## Problem

Two laser beams of photon energy 1.5 eV cross in vacuum. Find how the unpolarised cross section for $\gamma\gamma\to\gamma\gamma$ scales with energy and angle, its leading corrections, its crossovers and its value.

**Conventions.** $\hbar=c=1$, Heaviside–Lorentz fields, one electron loop. $\omega$ is the energy of one photon in the centre-of-mass frame, $\theta$ the scattering angle, $m$ the electron mass, and $x=\omega/m$. Then
$$s=4\omega^2,\quad t=-2\omega^2(1-\cos\theta),\quad u=-2\omega^2(1+\cos\theta),\quad \Sigma=s^2+t^2+u^2=8\omega^4(3+\cos^2\theta).$$

## (a) Dimensional analysis

For $x\ll1$ the quartic Euler–Heisenberg Lagrangian is
$$\mathcal L=\frac{2\alpha^2}{45m^4}\left[(E^2-B^2)^2+7(\mathbf E\cdot\mathbf B)^2\right].$$
Four field strengths supply $\omega^4$, so $M\sim\alpha^2x^4$. Since $\sigma\sim|M|^2/s$, it follows that $\sigma\sim\alpha^4\omega^6/m^8$.

## (b) Low-energy coefficient

With $X=(\mathbf E+i\mathbf B)^2$ the bracket equals $\frac{11}{8}X\bar X-\frac{3}{16}(X^2+\bar X^2)$. An incoming photon of positive helicity and an outgoing one of negative helicity both enter through $\mathbf E+i\mathbf B$. Contracting the fields gives, up to phases,
$$M_{++,++}=\frac{11\alpha^2s^2}{45m^4},\quad M_{+-,+-}=\frac{11\alpha^2u^2}{45m^4},\quad M_{+-,-+}=\frac{11\alpha^2t^2}{45m^4},\quad M_{++,--}=-\frac{3\alpha^2\Sigma}{45m^4}.$$
Parity doubles each entry; amplitudes with an odd number of flips vanish at this order. Averaging over initial and summing over final helicities, with $s^4+t^4+u^4=\Sigma^2/2$ and $d\sigma/d\Omega=\langle|M|^2\rangle/(64\pi^2s)$,
$$\frac{d\sigma}{d\Omega}=\frac{139\,\alpha^4\omega^6}{(180\pi)^2m^8}(3+\cos^2\theta)^2.$$
The final photons are identical, so the total is half the integral over the full sphere:
$$\sigma_0=\frac{973\,\alpha^4\omega^6}{10125\,\pi m^8}.$$

## (c) Energy: correction and crossover

**Non-flip term.** In $M_{+-,+-}$ the total helicity is 2 along both the initial and the final axis, so angular momentum conservation imposes a factor $(1+\cos\theta)^2\propto u^2/s^2$ on each partial wave, and the polynomial amplitude carries the factor $u^2$. By crossing, $M_{++,++}$ carries the factor $s^2$. At order $m^{-6}$ the remaining factor is linear and symmetric under $t\leftrightarrow u$, hence proportional to $s$ because $s+t+u=0$. This leaves one addition, $M_{++,++}\to M_{++,++}+b\,\alpha^2s^3/m^6$; crossing gives the $t$ and $u$ partners. The forward dispersion relation and the optical theorem, $\mathrm{Im}\,M=s\sigma$, give
$$b=\frac{m^6}{\pi\alpha^2}\int_{4m^2}^\infty\frac{\sigma_{0}^{ee}-\sigma_{2}^{ee}}{s^3}\,ds.$$
The Breit–Wheeler cross sections for total helicity 0 and 2 obey $\sigma_0^{ee}-\sigma_2^{ee}=\frac{8\pi\alpha^2}{s}\left(3\beta-\ln\frac{1+\beta}{1-\beta}\right)$ with $\beta^2=1-4m^2/s$. Hence
$$b=\frac14\int_0^1\beta(1-\beta^2)^2\left(3\beta-\ln\frac{1+\beta}{1-\beta}\right)d\beta=\frac{4}{315}.$$

**Flip term.** The one-loop amplitude is $M_{++,--}=8\alpha^2\{1-2m^4[D(s,t)+D(t,u)+D(u,s)]\}$, where
$$D(s,t)=\int\frac{dx_1\,dx_2\,dx_3}{(m^2-sx_1x_3-tx_2x_4)^2},\qquad x_i\ge0,\quad \sum_{i=1}^4x_i=1.$$
Expansion in $1/m^2$ returns the term of part (b) and adds $-2\alpha^2stu/(63m^6)$.

**Result.** The odd-flip amplitudes start at order $m^{-6}$ and have no lower term to interfere with. With $s^5+t^5+u^5=\frac52stu\,\Sigma$, the interference terms give
$$\frac{d\sigma}{d\Omega}=\frac{d\sigma_0}{d\Omega}\left[1+\frac{160}{139}\,\frac{\sin^2\theta}{3+\cos^2\theta}\,x^2+O(x^4)\right],\qquad \sigma=\sigma_0\left[1+\frac{640}{2919}x^2+O(x^4)\right].$$
The $x^2$ term of $\sigma$ reaches one hundredth at $\omega=$ 109 keV. The pair threshold $s=4m^2$ ends the expansion at $x=1$.

**Large $x$.** Assume that the massless amplitudes are finite and square-integrable over angle. Then $m$ drops out and $\sigma\to C\alpha^4/\omega^2$ with a pure number $C$. Equating this to $\sigma_0$ gives
$$x_c=\left(\frac{10125\,\pi C}{973}\right)^{1/8}.$$
Trial values $C=1$ and $C=10$ give $x_c=$ 1.55 and 2.06: the eighth root makes the crossover insensitive to $C$.

## (d) Angles

**Scattering angle.** Near the beam axis $(3+\cos^2\theta)^2=16(1-\theta^2/2+\dots)$; near $90^\circ$ it is $9(1+\frac23\cos^2\theta+\dots)$. The value midway between 16 and 9 lies at $\theta=$ 43.0°.

**Crossing angle.** For equal laboratory energies $\omega_L$ and angle $\psi$ between the propagation directions, $s=2\omega_L^2(1-\cos\psi)$. Thus $\omega=\omega_L\sin(\psi/2)$ and
$$\sigma_0(\psi)=\sigma_0(\pi)\sin^6(\psi/2).$$

| Regime | $\sigma_0(\psi)/\sigma_0(\pi)$ |
|---|---|
| $\psi\ll1$ | $(\psi/2)^6(1-\psi^2/4+\dots)$ |
| $\psi=\pi-\delta$, $\delta\ll1$ | $1-\frac34\delta^2+\dots$ |

The two leading laws meet at $\psi=2$ rad, or 115°.

How far does the small-angle law hold as the beams are turned towards head-on? The figure compares $(\psi/2)^6$ with the full $\sin^6(\psi/2)$ at fixed, equal laboratory energies $\omega_L$. The two run together at small angles, then the full result bends over to its head-on value, while the small-angle law passes that value at $\psi=2$ rad and is too large by a factor of 15.0 at $\psi=\pi$.

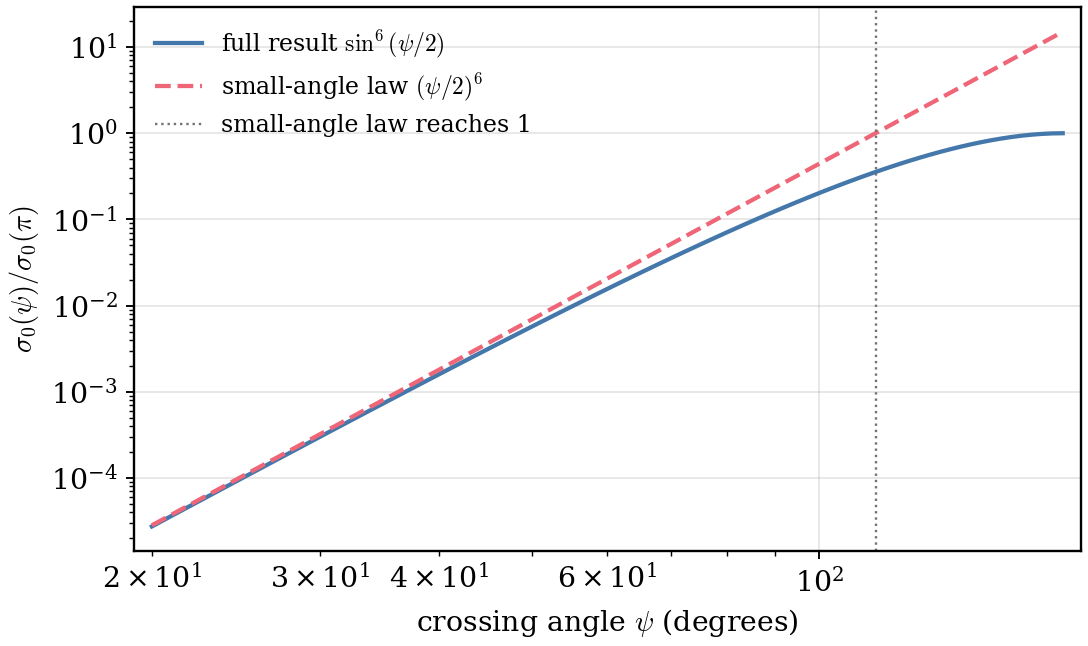

## (e) Numbers for the beams

Restoring units multiplies $\alpha^4x^6$ by $(\hbar/mc)^2$. For head-on beams:

- $x=$ 2.94 × 10⁻⁶
- $\sigma_0=$ 8.28 × 10⁻⁶⁹ m²
- relative correction $\frac{640}{2919}x^2=$ 1.89 × 10⁻¹²

At $\psi=$ 10° the cross section falls to 3.63 × 10⁻⁷⁵ m².

Take two head-on pulses, each of assumed energy $W=$ 1 J, that overlap completely with an assumed uniform area $A=$ 10 µm². The expected number of scatterings per crossing is
$$N=\frac{\sigma_0}{A}\left(\frac{W}{\hbar\omega}\right)^2,$$
which gives $N=$ 1.43 × 10⁻²⁰. At fixed $W$ and $A$, $N\propto\omega^4$: doubling the photon energy raises the yield by 16, whereas $\sigma_0$ rises by 64.